Appendix. How the envelope index of a film responds to a change

The transmission of a hydrogenated amorphous silicon film on glass oscillates with wavelength between an upper envelope TM and a lower envelope Tm. One condition is changed at a time: the film thickness, the wavelength, the glass, or the scale of the transmission readings. In which direction, and how far, do the envelopes and the film index derived from them move?

Premises and notation

Light falls at normal incidence from air (index 1) on a uniform film of index n and thickness d, on glass of index s, with air behind, and n > s ≥ 1. The glass is transparent, and so thick that its interference averages out. The film absorbs weakly: its absorption enters through the single-pass intensity factor x = exp(−αd), where α is the absorption coefficient, and the interface coefficients are taken real. The round-trip phase in the film is φ = 4πnd/λ. The envelopes at a wavelength λ are the values of T for cos φ = +1 and cos φ = −1, with n, s and x held at their values for that λ.

The result and its derivation

The amplitude coefficients are r₁ = (1 − n)/(1 + n) and t₁ = 2/(1 + n) from air to film, and r₂ = (n − s)/(n + s) and t₂ = 2n/(n + s) from film to glass. Summing the multiple reflections in the film gives its transmittance into the glass, Tf, and its reflectance seen from the glass, Rf:

Tf = s t₁² t₂² x / Q
Rf = (r₂² + r₁² x² + 2 r₁ r₂ x cos φ) / Q
Q = 1 + 2 r₁ r₂ x cos φ + r₁² r₂² x²

The back face of the glass reflects Rb = [(s − 1)/(s + 1)]². Intensities add in the thick glass, so a geometric series gives T = Tf (1 − Rb)/(1 − Rf Rb). Its reciprocal is

1/T = [(n + 1)³(n + s²)/x + (n − 1)³(n − s²) x − 2(n² − 1)(n² − s²) cos φ] / (16 n² s).   (A1)

The term with cos φ contains no x. Since n > s ≥ 1, its prefactor is negative, and cos φ = +1 belongs to TM. Subtracting the two envelope values of (A1) leaves

Δ = 1/Tm − 1/TM = (TM − Tm)/(TM Tm) = (n² − 1)(n² − s²)/(4 n² s).   (A2)

Multiplying by 4n²s gives n⁴ − 2M n² + s² = 0, with

M = 2s (TM − Tm)/(TM Tm) + (s² + 1)/2.

The two roots for n² have the product s², so one is at least s and the other at most s. Because n² > s² ≥ s, the film has the larger root:

n² = M + √(M² − s²).   (A3)

Two slopes of (A2) govern the responses:

∂Δ/∂n = (n⁴ − s²)/(2 s n³) > 0
∂Δ/∂s = −(n² − 1)(n² + s²)/(4 n² s²) < 0

Starting point

The model film has an assumed thickness of 1000 nm. At 800 nm its assumed index is 3.6 and its assumed absorption coefficient is 3000 cm⁻¹; the glass has an assumed index of 1.5. Then x = 0.741, and (A1) gives TM = 0.587 and Tm = 0.298, a swing TM − Tm of 0.288. The reciprocal difference is Δ = 1.65. All numbers below belong to this model.

Change 1: the film is made twice as thick

Reasoning. The factor x becomes x², which is smaller. In (A1) the term in 1/x outweighs the term in x, because (n + 1)³(n + s²) exceeds (n − 1)³|n − s²| and x ≤ 1. Both envelopes therefore fall. Equation (A2) contains neither d nor x, so Δ and the derived index stay put. The swing equals Δ TM Tm and must shrink.

Calculation. At 800 nm the envelopes become TM = 0.392 and Tm = 0.238. The swing drops to 0.154, while the reciprocal difference is again 1.65. Equation (A3) returns n = 3.60, as before. A smaller swing is thus no sign of a smaller index.

Transmission at the two envelopes is plotted against the film thickness, with the wavelength held at 800 nm, the film index at 3.6, the absorption coefficient at 3000 cm⁻¹ and the glass index at 1.5. Both envelopes fall and draw together as the film thickens, although Δ is the same at every thickness.

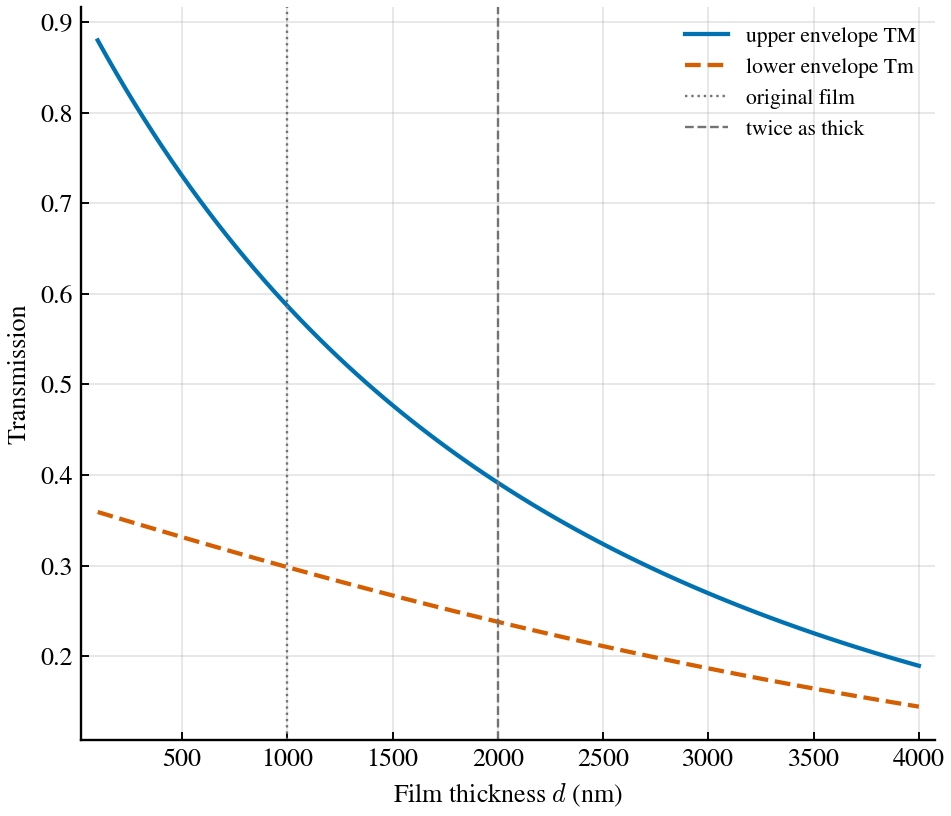

Change 2: the wavelength is raised from 800 to 1500 nm

At 1500 nm the film has an assumed index of 3.3 and, by assumption, no absorption; the glass index is assumed unchanged. The thickness is the original one.

Reasoning. The index falls, so Δ falls. The slope ∂Δ/∂n at the starting point predicts a change of −0.355. The swing is subject to two opposing effects. Removing the absorption at fixed n raises both envelopes and hence the swing. Lowering n at x = 1 then reduces it: for x = 1 and cos φ = +1, (A1) becomes TM = 2s/(s² + 1), independent of n, while the smaller Δ lifts Tm. The sign of the net effect needs numbers.

Calculation. From (A2), Δ changes by −0.339, to 1.31. The swing first rises from 0.288 to 0.557 as the absorption is removed, then falls to 0.505 as the index drops. The net effect is a larger swing at the wavelength where the index is smaller. The reciprocal difference follows the index; the swing here moves against it.

Change 3: the glass is replaced by one of higher index

The new glass has an assumed index of 1.55; film and wavelength are those of the starting point.

Reasoning. Since ∂Δ/∂s is negative, Δ falls. If the new s is entered in (A3), the film index comes out unchanged. If the old s is kept, the smaller Δ is ascribed to the film, and the derived index is too low. To first order in the change δs of the glass index, the error is

δn = (∂Δ/∂s)/(∂Δ/∂n) δs = −n(n² − 1)(n² + s²) δs / [2s(n⁴ − s²)].

This predicts δn = −0.0659.

Calculation. The reciprocal difference falls from 1.65 to 1.57. Equation (A3) with the old glass index returns n = 3.535, an error of −0.0647. With the new glass index it returns 3.600.

Change 4: the readings carry a common scale error

Film and glass are again those of the starting point, but both envelope readings are multiplied by 1.02.

Reasoning. Larger readings might suggest a larger derived index. Yet Δ is a difference of reciprocals, so a common factor g turns it into Δ/g. For g > 1 the derived index falls. To first order in g − 1,

δn = −Δ (g − 1)/(∂Δ/∂n) = −n(n² − 1)(n² − s²)(g − 1) / [2(n⁴ − s²)],

which predicts δn = −0.0278.

Calculation. The readings become 0.599 and 0.304. Equation (A3) returns n = 3.573, a shift of −0.0274. The swing has grown by the factor g, and the derived index has gone down.